# Dopant solubility limited by a coherent layer's own stress

A dopant that is smaller or larger than the host atom strains a layer that is held coherent with its substrate. The resulting stress acts back on the solubility. This tutorial derives the feedback, reduces it to one dimensionless variable, and follows each parameter from its small to its large regime. The numbers are for a model of neutral carbon in coherent silicon at 1100 °C.

## Premises and sign conventions

- The layer is thin, uniform and coherent with a thick, rigid substrate. Its upper surface is free of normal stress.
- $C$ is the number of substitutional dopant atoms per unit reference volume of unstrained host. The number of lattice sites is fixed.
- The dopant changes the stress-free lattice parameter by the linear strain $\beta C$. A small atom such as carbon in silicon has $\beta<0$.
- $e_0$ is the in-plane elastic strain of the layer at $C=0$, positive in tension. With dopant present, the elastic strain is $e_0-\beta C$.
- The biaxial modulus $M$ and the coefficient $\beta$ do not depend on $C$.
- The dopant is neutral and forms a dilute ideal solution, so there is no Fermi-level term and no clustering.
- "Fixed activity" means a fixed exchange potential $\mu$, the free energy supplied by the source when one dopant atom replaces one host atom.
- $C_0$ is the concentration that a stress-free layer reaches at the same $\mu$ and temperature $T$. If the source is a saturating second phase, $C_0$ is the stress-free solubility.

## From free energy to the Lambert function

For a (001) layer of a cubic crystal with in-plane elastic strain $e$, zero normal stress requires a normal strain $-2C_{12}e/C_{11}$. The in-plane stress is then $\sigma=Me$, with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Two in-plane directions each contribute $\sigma e/2$, so the elastic energy density is $Me^2$. With $N$ lattice sites per volume and a constant energy $g$ per dopant atom, the free energy density is

$$f=kT\,C\left(\ln\frac{C}{N}-1\right)+gC+M(e_0-\beta C)^2 .$$

Equilibrium with the source requires $\partial f/\partial C=\mu$:

$$kT\ln\frac{C}{N}+g-2\beta M(e_0-\beta C)=\mu .$$

In the stress-free layer the elastic term is absent, so $kT\ln(C_0/N)+g=\mu$. Subtraction gives

$$\ln\frac{C}{C_0}=\frac{2\beta M}{kT}(e_0-\beta C). \qquad\text{(A)}$$

Define the concentration scale and the reduced strain

$$C_m=\frac{kT}{2M\beta^2},\qquad s=\frac{2\beta Me_0}{kT}=\frac{e_0}{\beta C_m}.$$

Equation (A) becomes $(C/C_m)\,e^{C/C_m}=(C_0/C_m)\,e^{s}$. The Lambert function $W(x)$ is the solution of $We^W=x$, and for $x>0$ we take its positive value. Hence

$$C=C_m\,W\!\left[\frac{C_0}{C_m}\exp\!\left(\frac{2\beta Me_0}{kT}\right)\right]. \qquad\text{(B)}$$

The solution is a stable minimum of $f-\mu C$, because $\partial^2f/\partial C^2=kT/C+2M\beta^2>0$.

## Dimensional analysis

The problem contains six quantities: $C$, $C_0$, $\beta$, $M$, $e_0$ and $kT$. Their dimensions are built from energy and length, so there are four independent dimensionless groups. A convenient set is

$$y=\frac{C}{C_m},\qquad r=\frac{C_0}{C_m},\qquad s=\frac{e_0}{\beta C_m},\qquad \beta C_m=\frac{kT}{2M\beta}.$$

The equilibrium condition reduces the count further. The fourth group does not appear separately, and $r$ and $s$ enter through one product:

$$y=W(x),\qquad x=re^{s}.$$

Two scales therefore organise the problem. $C_m$ is the concentration scale of self-stress. $|\beta|C_m$ is the strain scale: an imposed strain of this size changes the exponential factor in (B) by a factor $e$.

Taking logarithms gives $\ln y+y=\ln r+s$, and differentiation gives the sensitivities

$$\frac{\partial\ln C}{\partial\ln C_0}=\frac{1}{1+y},\qquad \frac{\partial\ln C}{\partial e_0}=\frac{1}{\beta C_m(1+y)}. \qquad\text{(C)}$$

Self-stress weakens the response to source activity and to strain by the same factor, $1+y$.

## The two regimes of the combined variable

**Small $x$.** Insert $y=x+a_2x^2+a_3x^3$ into $ye^y=x$ and match powers. This gives $a_2=-1$ and $a_3=3/2$, so

$$W(x)=x-x^2+\tfrac32x^3+\dots$$

With $X=C_0e^s$, the solubility is

$$C\simeq X\left(1-\frac{X}{C_m}\right).$$

The leading term contains the imposed strain alone. Self-stress enters as the correction $-X/C_m$.

**Large $x$.** Write $y=L-\ln y$ with $L=\ln x$. The first iteration gives $y\simeq L-\ln L$. Inserting this into the logarithm gives

$$W(x)\simeq L-\ln L+\frac{\ln L}{L}.$$

The solubility now grows logarithmically with activity.

| $x$ | $W(x)$ | Expansion | Value of expansion |
|---|---|---|---|
| 0.01 | 0.009901 | $x-x^2$ | 0.009900 |
| 0.1 | 0.09128 | $x-x^2$ | 0.09000 |
| 10 | 1.746 | $L-\ln L+\ln L/L$ | 1.831 |
| 10⁶ | 11.38 | $L-\ln L+\ln L/L$ | 11.38 |

**The crossover.** We place it where the logarithmic slope in (C) has fallen to $1/2$. This happens at $y=1$, hence at $x=e$ and $C=C_m$. The slope falls from $9/10$ to $1/10$ as $y$ goes from $1/9$ to $9$. Since $x=ye^y$, this takes a factor $81\,e^{80/9}$ in $x$, or 5.77 decades. The crossover is a broad bend.

**An error limit.** Since $X/C=e^y$, neglecting self-stress overestimates $C$ by the fraction $e^y-1$. This fraction stays below a tolerance $p$ if

$$x<(1+p)\ln(1+p).$$

## Each parameter in turn

### Source activity

At fixed strain, small $C_0$ gives $C\simeq C_0e^s(1-C_0e^s/C_m)$. Large $C_0$ gives $C\simeq C_m(L-\ln L)$ with $L=\ln(C_0/C_m)+s$. The crossover lies at

$$C_0^\times=e\,C_m\exp\!\left(-\frac{e_0}{\beta C_m}\right).$$

A strain of the same sign as $\beta$ raises the solubility and moves the crossover to lower activity.

### Imposed strain

For small $|s|$, expand about the layer with $e_0=0$, where $y_0=W(r)$. From $\partial y/\partial s=y/(1+y)$ follows $\partial^2y/\partial s^2=y/(1+y)^3$, so

$$C\simeq C_m y_0\left[1+\frac{s}{1+y_0}+\frac{s^2}{2(1+y_0)^3}\right].$$

For a large helpful strain, $s\to+\infty$, write $y=s-\ln(y/r)$ and replace $y$ by $s$ inside the logarithm:

$$C\simeq\frac{e_0}{\beta}-C_m\ln\frac{e_0}{\beta C_0}. \qquad\text{(D)}$$

The leading term is the concentration that would cancel the imposed strain. For a large opposing strain, $s\to-\infty$, the variable $x$ becomes small and $C\simeq C_0e^{-|s|}$.

The crossover strain follows from $x=e$:

$$e_0^\times=\beta C_m\left(1+\ln\frac{C_m}{C_0}\right).$$

Equation (A) also gives the strain needed for a target concentration without a Lambert function:

$$e_0=\beta C+\beta C_m\ln\frac{C}{C_0}. \qquad\text{(E)}$$

At $e_0=\beta C_0$ the layer is stress-free and $C=C_0$.

### Misfit coefficient

For small $\beta$ at fixed $e_0$, iteration of (A) to second order gives

$$\frac{C}{C_0}\simeq1+\frac{2\beta Me_0}{kT}+\frac12\left(\frac{2\beta Me_0}{kT}\right)^2-\frac{2M\beta^2C_0}{kT}.$$

The imposed strain acts in first order and self-stress in second order. The large-$|\beta|$ regime depends on the strain:

- If $e_0=0$, then $C\simeq C_m(L-\ln L)$ with $L=\ln(2M\beta^2C_0/kT)$. The crossover is at $|\beta|^\times=\sqrt{e\,kT/(2MC_0)}$.
- If $e_0/\beta>0$, equation (D) applies and the leading term falls as $1/|\beta|$.
- If $e_0/\beta<0$, the exponential in $x$ outweighs the factor $\beta^2$ in $r$, and $C\simeq C_0e^{-|s|}$.

For a helpful strain, $C$ first rises and then falls with $|\beta|$, so there is an optimum. Differentiate (A) with respect to $\beta$ and set $\partial C/\partial\beta=0$. This gives $e_0=2\beta C$: at the optimum, the dopant relieves half of the imposed strain. Put $C=e_0/(2\beta)$ back into (A) and define $u=\beta Me_0/kT$. Then $ue^u=Me_0^2/(2kTC_0)$, and

$$\beta_{\rm opt}=\frac{kT}{Me_0}\,W\!\left(\frac{Me_0^2}{2kTC_0}\right),\qquad C_{\max}=C_0e^{u}.$$

### Stiffness and temperature

At fixed $C_0$, stiffness and temperature enter through the ratio $M/kT$. For small $M/kT$,

$$C\simeq C_0\left[1+\frac{2\beta M}{kT}(e_0-\beta C_0)\right].$$

For large $M/kT$ there are again three cases. With $e_0/\beta>0$, equation (D) holds, and its correction falls as $kT/M$. With $e_0=0$, $C\simeq C_m(L-\ln L)$, where $L=\ln(C_0/C_m)$. With $e_0/\beta<0$, $C\simeq C_0e^{-|s|}$. At zero imposed strain, the crossover is at $M/kT=e/(2\beta^2C_0)$.

When temperature also changes the stress-free solubility, take $C_0=A\,e^{-H/kT}$ with constant $A$ and $H$, and hold $M$, $\beta$ and $e_0$ constant. Differentiating (A) with respect to $1/kT$ gives the apparent solution enthalpy

$$H_{\rm app}=-\frac{\partial\ln C}{\partial(1/kT)}=\frac{H-2\beta\sigma}{1+C/C_m},\qquad \sigma=M(e_0-\beta C).$$

The numerator contains the work against stress. The denominator contains the weakened response.

## Numbers for carbon in silicon

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) are taken as the model's elastic constants at the anneal temperature. They give $M=$ 180 GPa for a (001) layer. The misfit coefficient is assumed to be $\beta=$ −7.0 × 10⁻²⁴ cm³. The stress-free solubility is assumed to be 2.0 × 10¹⁶ cm⁻³. The concentrations below are therefore results of the model.

At 1373 K the two scales are

- $C_m=$ 1.07 × 10²¹ cm⁻³,
- $|\beta|C_m=$ 0.00751.

Two further assumed activities, $C_0=$ 1.0 × 10²⁰ cm⁻³ and 1.0 × 10²¹ cm⁻³, represent sources held above saturation, with the premise that no second phase forms. Equation (B) gives the following concentrations in cm⁻³.

| $C_0$ (cm⁻³) | $e_0=$ −0.01 | $e_0=0$ | $e_0=$ 0.01 |
|---|---|---|---|
| 2.0 × 10¹⁶ | 7.57 × 10¹⁶ | 2.00 × 10¹⁶ | 5.29 × 10¹⁵ |
| 1.0 × 10²⁰ | 2.89 × 10²⁰ | 9.18 × 10¹⁹ | 2.58 × 10¹⁹ |
| 1.0 × 10²¹ | 1.22 × 10²¹ | 5.82 × 10²⁰ | 2.16 × 10²⁰ |

**Saturated source.** The first row lies in the small-$x$ regime. Without imposed strain, self-stress lowers the solubility by the fraction 1.9 × 10⁻⁵. Compression at $e_0=$ −0.01 multiplies the solubility by 3.78. The corresponding energy $2\beta Me_0$ is 0.157 eV per carbon atom. The formal crossover strain is −0.0893, larger in magnitude than the strains in the table.

**Concentrated source.** In the last row, the same compression multiplies the concentration by 2.09. This smaller factor shows the weakened response of equation (C). At $e_0=0$, carbon produces a tensile stress of 0.734 GPa in the layer.

The plot below shows equation (B) against source activity for the three strains of the table, at 1100 °C and $\beta=$ −7.0 × 10⁻²⁴ cm³, together with the line $C=C_0$ that leaves out self-stress at $e_0=0$. Each of the three curves bends gradually away from proportionality around $C_m$, and compression moves this bend to lower activity. The curves draw together at high activity, where the response to strain is weaker.

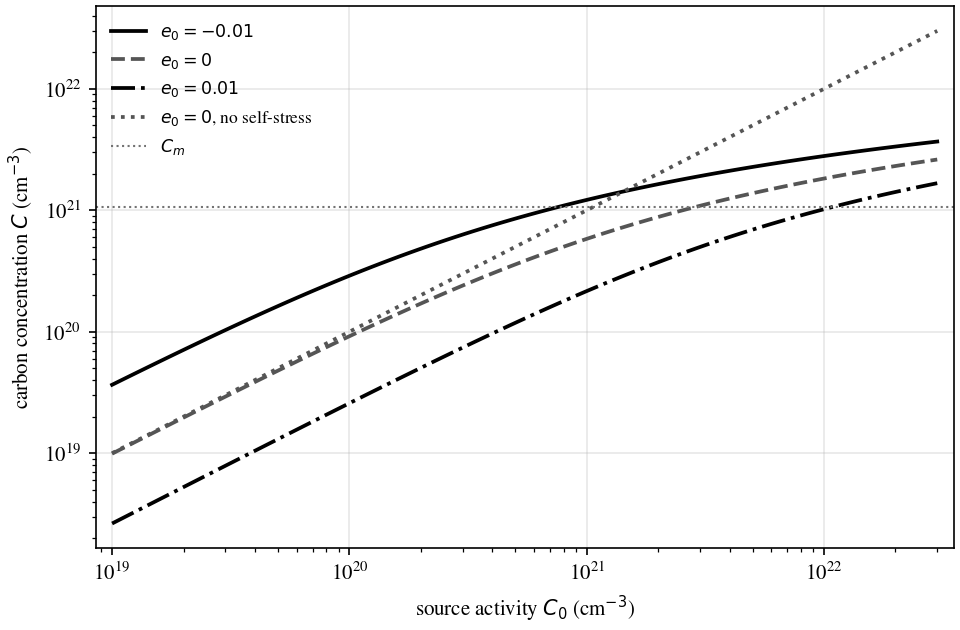

**Where self-stress starts to matter.** For a tolerance $p=$ 0.1 and $e_0=0$, self-stress can be left out up to $C_0=$ 1.13 × 10²⁰ cm⁻³. The crossover itself lies at $C_0=$ 2.92 × 10²¹ cm⁻³.

**Position relative to the optimum misfit.** At $e_0=$ −0.01, the ratio $\beta_{\rm opt}/\beta$ is 12.0 for the saturated source and 0.509 for the most concentrated source. A larger misfit would raise the concentration in the first case and lower it in the second.

## How site blocking changes the first correction

The dilute entropy leaves out the fact that a site can hold one dopant atom. For ideal mixing on $N$ sites, $\ln(C/N)$ in the equilibrium condition becomes $\ln[C/(N-C)]$. Keep $C_0$ as the activity measure $Ne^{(\mu-g)/kT}$. Then

$$\frac{C}{1-C/N}\,e^{C/C_m}=X,\qquad C\simeq X-X^2\left(\frac1{C_m}+\frac1N\right).$$

Site blocking thus adds the fraction $C_m/N$ to the first self-stress correction. With an assumed site density of 5.0 × 10²² cm⁻³, this fraction is 0.0215. In this model, the first departure from proportionality comes mainly from stress.

## Worked design question

*Which imposed strain doubles the concentration from the saturated source relative to $C_0$?*

Set $C=2C_0$ in equation (E):

$$e_0=\beta\,(2C_0+C_m\ln2).$$

The result is $e_0=$ −0.00521, a compression. The term $2\beta C_0$ is the strain needed to offset the carbon's own misfit, and the term $\beta C_m\ln2$ supplies the doubling. Because $C_0$ is much smaller than $C_m$ here, the second term sets the answer.

To treat another layer, compute $C_m$ and $s$, form $x=(C_0/C_m)e^s$, and compare $x$ with $e$. Well below $e$, use $X(1-X/C_m)$. Near $e$, evaluate equation (B). For $\ln x$ much larger than one, use the logarithmic expansion.